# Breakdown curves and the competitive shift in quasi-equilibrium theory

## Premises and notation

A parent ion is formed at time zero with internal energy $E$. It decays through two parallel channels $i=1,2$ with threshold energies $0<E_1<E_2$, and we write $\Delta=E_2-E_1$. Energies are measured from the ground state of the parent, which in a classical model is its potential minimum. The premises are:

1. The ion neither collides nor radiates, so $E$ is constant. Rotation is left out.
2. All states of the parent at energy $E$ stay equally populated during the decay, including those that move outward through a transition state (quasi-equilibrium).
3. An ion that has crossed a transition state does not return, and there is no tunnelling.
4. The fragments do not decay further. All ions are analysed at the same time $t$ and detected with the same efficiency.

The density of states of the parent is $\rho(E)$. The number of internal states of transition state $i$ with energy up to $\varepsilon$ is $N_i(\varepsilon)$; it excludes the reaction coordinate and is zero for $\varepsilon<0$. Both counts are taken without symmetry numbers, and $\sigma_i$ is the number of equivalent paths of channel $i$. Planck's constant is $h$.

## Problem 1. The rate constant of one channel

Find $k_i(E)$ from the flux through the transition state, and form the ratio of the two rate constants.

**Solution.** Consider parents with energies between $E$ and $E+dE$, with $n$ ions in each state. Their number is $n\rho\,dE$.

Fix one internal state of the transition state, of energy $\varepsilon\le E-E_i$. The remaining energy $E-E_i-\varepsilon$ is kinetic energy along the reaction coordinate $x$, with momentum $p$ and velocity $v$. A phase-space cell $dx\,dp$ holds $dx\,dp/h$ states, and its ions leave it in the time $dx/v$. Since $v\,dp=dE$, the outward flux is

$$n\,\frac{v\,dp}{h}=n\,\frac{dE}{h}.$$

This does not depend on $\varepsilon$, so each of the $N_i(E-E_i)$ accessible internal states carries the same flux on each of the $\sigma_i$ paths. Dividing the total flux by the number of parents gives the Rice–Ramsperger–Kassel–Marcus (RRKM) rate constant

$$k_i(E)=\frac{\sigma_iN_i(E-E_i)}{h\,\rho(E)}.\tag{1}$$

Both channels start from the same parent, so for $E>E_2$ its density of states cancels:

$$\frac{k_1}{k_2}=\frac{\sigma_1N_1(E-E_1)}{\sigma_2N_2(E-E_2)}.\tag{2}$$

## Problem 2. The breakdown curves

The breakdown curves are the fractions $F_0$ of parents and $F_1$, $F_2$ of fragment ions, taken as functions of $E$ at fixed $t$. Find them, and decide where $\rho$ enters.

**Solution.** Let $K=k_1+k_2$. By premises 1 and 2 the rate constants do not change during the decay, so

$$\frac{dF_0}{dt}=-KF_0,\qquad \frac{dF_i}{dt}=k_iF_0,$$

with $F_0=1$ and $F_1=F_2=0$ at time zero. The first equation gives $F_0=e^{-Kt}$. Inserting this in the second gives, for $E>E_1$,

$$F_i(E,t)=\int_0^t k_ie^{-Kt'}\,dt'=\frac{k_i}{K}\left(1-e^{-Kt}\right).\tag{3}$$

Below $E_1$ nothing decays and $F_0=1$. The branching fractions $b_i=k_i/K$ add up to one, so $F_0+F_1+F_2=1$.

Each yield is a branching fraction times the decayed fraction $1-e^{-Kt}$. Both fragments therefore grow with the same time constant $1/K$. Their ratio $F_1/F_2=k_1/k_2$ is given by (2) and depends neither on $t$ nor on $\rho$. The density of states enters through the product

$$Kt=\frac{t}{h\rho}\left[\sigma_1N_1(E-E_1)+\sigma_2N_2(E-E_2)\right].$$

Multiplying $\rho$ by a constant has the same effect on all three curves as dividing $t$ by that constant.

## Problem 3. The classical oscillator model

Let the parent consist of $s\ge2$ classical harmonic oscillators with frequencies $f_j$, and transition state $i$ of $s-1$ such oscillators with frequencies $f^{\ddagger}_{ij}$. Evaluate (1).

**Solution.** An oscillator of frequency $f$ with energy up to $\varepsilon$ fills the phase-space area $\varepsilon/f$. It has $\varepsilon/(hf)$ states and the constant density $1/(hf)$. For $m$ oscillators the number of states is

$$W_m(\varepsilon)=\frac{\varepsilon^m}{m!\,\prod_{j=1}^{m}hf_j}.$$

This holds for $m=1$. It passes from $m$ to $m+1$, because adding an oscillator that takes the energy $y$ gives

$$W_{m+1}(\varepsilon)=\int_0^\varepsilon W_m(\varepsilon-y)\,\frac{dy}{hf_{m+1}},\qquad \int_0^\varepsilon\frac{(\varepsilon-y)^m}{m!}\,dy=\frac{\varepsilon^{m+1}}{(m+1)!}.$$

The parent has $\rho=dW_s/dE$, and the transition state is counted with $m=s-1$:

$$\rho(E)=\frac{E^{s-1}}{(s-1)!\,\prod_{j=1}^{s}hf_j},\qquad N_i(E-E_i)=\frac{(E-E_i)^{s-1}}{(s-1)!\,\prod_{j=1}^{s-1}hf^{\ddagger}_{ij}}.$$

In (1) the factorials and all powers of $h$ cancel. What remains is the Rice–Ramsperger–Kassel (RRK) form

$$k_i(E)=\nu_i\left(1-\frac{E_i}{E}\right)^{s-1},\qquad \nu_i=\sigma_i\,\frac{\prod_{j=1}^{s}f_j}{\prod_{j=1}^{s-1}f^{\ddagger}_{ij}},\tag{4}$$

for $E>E_i$, with $k_i=0$ below threshold. The frequency factor $\nu_i$ includes the number of paths, and lower transition-state frequencies make it larger. Each $k_i$ rises strictly from zero towards $\nu_i$, so $K$ rises strictly for $E>E_1$. All the following problems use (4).

## Problem 4. The crossing of the fragment curves

(a) Find when and where $F_1$ and $F_2$ cross. (b) Find the slope of $b_2$ at the crossing.

**Solution.** (a) Define $r=(\nu_2/\nu_1)^{1/(s-1)}$. For $E>E_2$, equations (3) and (4) give

$$\frac{F_2}{F_1}=\frac{k_2}{k_1}=\left[r\,\frac{E-E_2}{E-E_1}\right]^{s-1}.\tag{5}$$

The fraction $(E-E_2)/(E-E_1)=1-\Delta/(E-E_1)$ rises strictly from 0 towards 1. Hence $b_2$ rises strictly from 0 towards $\nu_2/(\nu_1+\nu_2)$.

If $\nu_2\le\nu_1$, the bracket stays below one and channel 1 has the larger yield at every energy above $E_1$. If $\nu_2>\nu_1$, then $r>1$ and the bracket passes through one once, where $r(E-E_2)=E-E_1$. The crossing energy is

$$E_\times=\frac{rE_2-E_1}{r-1}=E_2+\frac{\Delta}{r-1}.\tag{6}$$

It does not depend on $t$. Above it, the channel with the higher threshold has the larger yield. At fixed thresholds and fixed $\nu_2/\nu_1>1$, a larger $s$ brings $r$ closer to one and raises $E_\times$.

(b) From $b_2=1/(1+k_1/k_2)$ and (5),

$$\frac{db_2}{dE}=b_1b_2\,\frac{d}{dE}\ln\frac{k_2}{k_1}=b_1b_2\,\frac{(s-1)\Delta}{(E-E_1)(E-E_2)}.$$

At the crossing $b_1=b_2=1/2$, $E-E_2=\Delta/(r-1)$ and $E-E_1=r\Delta/(r-1)$. Therefore

$$\left.\frac{db_2}{dE}\right|_{E_\times}=\frac{(s-1)(r-1)^2}{4r\Delta}.\tag{7}$$

## Problem 5. The kinetic shift

A fragment counts as detected when its yield reaches a level $\delta$, with $0<\delta<1$. The energy at which this happens is its appearance energy, here an internal energy of the parent ion. Find the appearance energy $A_2^0$ that fragment 2 would have if channel 1 were closed.

**Solution.** With $k_1=0$, equation (3) gives $F_2=1-e^{-k_2t}$. This equals $\delta$ when $k_2$ has the value $k^*=-\ln(1-\delta)/t$, which can be reached if $k^*<\nu_2$. Solving (4) for the energy gives

$$A_2^0=\frac{E_2}{1-z},\qquad z=\left(\frac{k^*}{\nu_2}\right)^{1/(s-1)}.\tag{8}$$

The excess $A_2^0-E_2=E_2z/(1-z)$ is the kinetic shift: the energy above threshold that makes the decay fast enough to be detected within $t$. As $t\to\infty$, both $z$ and the kinetic shift tend to zero.

## Problem 6. The competitive shift

Open channel 1 again, and let $\delta$ lie below the high-energy limit of $F_2$. (a) Show that the appearance energy $A_2$ now exceeds $A_2^0$. (b) Bound $A_2$ from both sides, and find the limit of the competitive shift $A_2-A_2^0$ as $t\to\infty$.

**Solution.** (a) Above $E_2$, the yield $F_2=b_2(1-e^{-Kt})$ is a product of two positive, strictly rising functions of $E$. The equation $F_2(A_2,t)=\delta$ thus has a single root. Since $k_1>0$ there, the integral in (3) gives

$$F_2=\int_0^tk_2e^{-(k_1+k_2)t'}\,dt'<\int_0^tk_2e^{-k_2t'}\,dt'=1-e^{-k_2t}.$$

At $E=A_2^0$ the right side equals $\delta$, so $F_2$ is still below $\delta$, and $A_2>A_2^0$. Channel 1 removes parents that would otherwise have decayed through channel 2.

(b) Let $B(\delta)$ be the energy at which $b_2=\delta$, that is $k_2/k_1=\delta/(1-\delta)$. With $q=[\delta/(1-\delta)]^{1/(s-1)}$, equation (5) becomes $r(E-E_2)=q(E-E_1)$, so

$$B(\delta)=\frac{rE_2-qE_1}{r-q}=E_2+\frac{q\Delta}{r-q}.\tag{9}$$

The premise on $\delta$ implies $\delta<\nu_2/(\nu_1+\nu_2)$, which is the condition $q<r$. For $\delta=1/2$, equation (9) reduces to (6).

Because $F_2<b_2$, the yield at $B(\delta)$ is below $\delta$, and $B(\delta)$ is a lower bound of $A_2$.

For an upper bound, let $\eta$ be the surviving fraction $e^{-Kt}$ at $E=B(\delta)$, and put $\delta'=\delta/(1-\eta)$. Take $t$ long enough that $\delta'<\nu_2/(\nu_1+\nu_2)$. At the higher energy $B(\delta')$ the total rate is larger, so the decayed fraction exceeds $1-\eta$ and $F_2>\delta'(1-\eta)=\delta$. Thus

$$B(\delta)<A_2<B(\delta').\tag{10}$$

As $t\to\infty$, $\eta\to0$ and the two bounds merge, while $A_2^0\to E_2$. Hence

$$\lim_{t\to\infty}\left(A_2-A_2^0\right)=\frac{q\Delta}{r-q}.\tag{11}$$

Waiting removes the kinetic shift but leaves a positive competitive shift, because the branching fraction does not depend on time.

## Problem 7. The mass spectrum

The ions are formed with a normalised energy density $P(E)$. (a) Find the peak intensities. (b) Show that the share of fragment 2 among all fragment ions cannot rise with $t$.

**Solution.** (a) The fraction $P(E)\,dE$ of the ions starts in the interval $dE$ and, by premise 1, decays with the rate constants of that energy. Adding all intervals gives

$$I_i(t)=\int_0^\infty P(E)\,F_i(E,t)\,dE,\qquad i=0,1,2.\tag{12}$$

The mass spectrum is the set of breakdown curves folded with $P(E)$. Since the $F_i$ add up to one, so do the $I_i$.

(b) The share $\Phi=I_2/(I_1+I_2)$ is the mean $\langle b_2\rangle$ over $E>E_1$, taken with the weight $w=P(E)(1-e^{-Kt})$. The weight changes at the relative rate

$$u=\frac{\partial\ln w}{\partial t}=\frac{K}{e^{Kt}-1}.$$

Differentiating the quotient $\Phi=\int wb_2\,dE\big/\int w\,dE$ gives

$$\frac{d\Phi}{dt}=\langle b_2u\rangle-\langle b_2\rangle\langle u\rangle=\frac12\Big\langle\left[b_2(E)-b_2(E')\right]\left[u(E)-u(E')\right]\Big\rangle,$$

where the last mean runs over two independent energies $E$ and $E'$. Now $1/u=\int_0^te^{Kt'}dt'$ rises with $K$, so $u$ falls with energy, whereas $b_2$ does not fall. The product of the two brackets is nowhere positive, and $d\Phi/dt\le0$.

The peak ratio $I_2/I_1$ can therefore depend on $t$, and by Problem 2 on $\rho$, although $F_2/F_1$ at each energy depends on neither. These two quantities decide which part of $P(E)$ has decayed.

## Problem 8. Methane loss against methyl loss in a model acetone cation

Model the acetone cation $\mathrm{C_3H_6O^+}$ as a nonlinear ion of $M=$ 10 atoms with $s=3M-6$ classical oscillators. Assume that methane loss has the lower threshold and the smaller frequency factor, with the following assumed values. All results belong to this model and are not data on the real ion.

| Channel | Neutral lost | Fragment ion | Assumed $E_i$ (eV) | Assumed $\nu_i$ (s⁻¹) |
|---|---|---|---|---|
| 1 | $\mathrm{CH_4}$ | $\mathrm{C_2H_2O^+}$ | 0.6 | 10¹² |
| 2 | $\mathrm{CH_3}$ | $\mathrm{C_2H_3O^+}$ | 0.9 | 10¹⁴ |

(a) Find the crossing energy, and the breakdown curves at $t=$ 10⁻⁵ s. (b) For $\delta=$ 0.01, find both shifts of methyl loss at this time, at 10⁻⁷ s and at 10⁻³ s.

**Solution.** (a) Here $s=$ 24 and $r=$ 1.222. Equation (6) gives $E_\times=$ 2.253 eV, which lies 1.353 eV above the threshold of methyl loss. By (7), the branching fraction of methyl loss rises there with the slope 0.771 per eV. Equations (3) and (4) give the curves:

| $E$ (eV) | $Kt$ | $F_0$ (parent) | $F_1$ ($\mathrm{CH_4}$ loss) | $F_2$ ($\mathrm{CH_3}$ loss) |
|---|---|---|---|---|
| 1.0 | 0.0070 | 0.993 | 0.007 | 0 |
| 1.2 | 1.2 | 0.304 | 0.696 | 0 |
| 1.5 | 80 | 0 | 0.991 | 0.009 |
| 2.0 | 3800 | 0 | 0.719 | 0.281 |
| 2.5 | 5.3 × 10⁴ | 0 | 0.342 | 0.658 |
| 3.0 | 3.3 × 10⁵ | 0 | 0.177 | 0.823 |

Half of the parents survive where $Kt=\ln2$, and the numerical root is $E_{1/2}=$ 1.173 eV. Below this energy most ions remain parents. Between $E_{1/2}$ and $E_\times$ most ions decay, and methane loss leads. Above $E_\times$ methyl loss leads.

(b) Equation (8) gives $A_2^0$, and the numerical root of $F_2=\delta$ gives $A_2$. The energies in the table are in eV.

| $t$ (s) | $A_2^0$ | $A_2$ | Kinetic shift | Competitive shift |
|---|---|---|---|---|
| 10⁻⁷ | 1.516 | 1.541 | 0.616 | 0.025 |
| 10⁻⁵ | 1.348 | 1.510 | 0.448 | 0.162 |
| 10⁻³ | 1.237 | 1.510 | 0.337 | 0.273 |

With $q=$ 0.8189, equation (9) gives $B(\delta)=$ 1.510 eV. At the shortest time $\eta=$ 0.414, and the upper bound in (10) is 1.556 eV; the root lies between the two. At both longer times $A_2$ equals $B(\delta)$ to the digits shown. Between these times the competitive shift gains what the kinetic shift loses, and by (11) it tends to 0.610 eV.

The appearance energy $A_2$ with both channels open is compared in the figure with $A_2^0$, for channel 1 closed, as the time $t$ varies at fixed $\delta=$ 0.01 and $s=$ 24. The gap between the two curves is the competitive shift, and the height of $A_2^0$ above $E_2$ is the kinetic shift. At short times the curves nearly coincide; at long times $A_2$ levels off at $B(\delta)=$ 1.510 eV, while $A_2^0$ keeps falling towards the threshold.

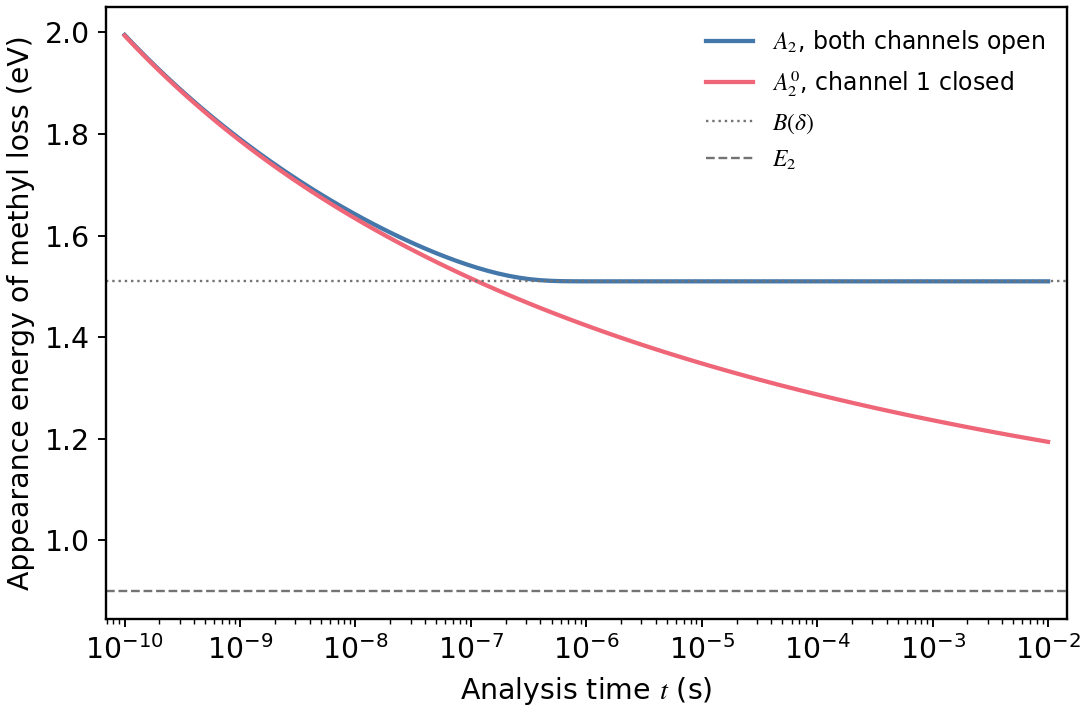

## Problem 9. The spectrum of the model ion

Assume the energy density $P(E)=(E/\theta^2)\,e^{-E/\theta}$, with an assumed $\theta=$ 0.8 eV. (a) Find the spectrum of the model of Problem 8 at the three times, using the mass numbers 1, 12 and 16 for H, C and O. (b) At $t=$ 10⁻⁵ s, separate the effects of finite time and of competition on the methyl-loss peak. (c) At that time, repeat the calculation for a model of the cation of the process gas trimethylsilane, $\mathrm{SiC_3H_{10}^+}$, with $M=$ 14. Assume the same two neutral losses, thresholds, frequency factors and $P(E)$.

**Solution.** (a) Integration by parts gives the fraction of ions formed above an energy $E$:

$$Q(E)=\int_E^\infty P(E')\,dE'=\left(1+\frac E\theta\right)e^{-E/\theta}.$$

Since $Q(0)=1$, the density is normalised. In (12), the fraction $1-Q(E_1)$ cannot decay, the range from $E_1$ to $E_2$ has channel 1 open, and the range above $E_2$ has both open. Numerical integration gives the peaks, labelled by the nominal mass of the singly charged ion:

| $t$ (s) | $I_0$, mass 58 | $I_1$, mass 42 | $I_2$, mass 43 | $\Phi$ |
|---|---|---|---|---|
| 10⁻⁷ | 0.550 | 0.232 | 0.218 | 0.485 |
| 10⁻⁵ | 0.428 | 0.353 | 0.219 | 0.382 |
| 10⁻³ | 0.353 | 0.428 | 0.219 | 0.338 |

The share $\Phi$ falls with time, as Problem 7 requires. The methyl-loss peak changes by less than one percent over this range, while the methane-loss peak grows at the expense of the parent.

(b) The fraction of ions with enough energy for methyl loss is $Q(E_2)=$ 0.690. With channel 1 closed, the finite time would reduce the peak to $\int_{E_2}^\infty P\,(1-e^{-k_2t})\,dE=$ 0.443. Competition from methane loss reduces it further to $I_2=$ 0.219. It is then smaller than the methane-loss peak, although $\nu_2/\nu_1=$ 100.

(c) Now $s=$ 36 and $r=$ 1.141, and (6) moves the crossing up to 3.033 eV. The larger exponent in (4) lowers both rate constants at every energy above their thresholds, so more parents survive. Equation (12) gives $I_0=$ 0.589, $I_1=$ 0.297 and $I_2=$ 0.114. With all other assumed parameters unchanged, the added oscillators lower the share of methyl loss among the fragments from 0.382 in the acetone model to 0.278 in the trimethylsilane model.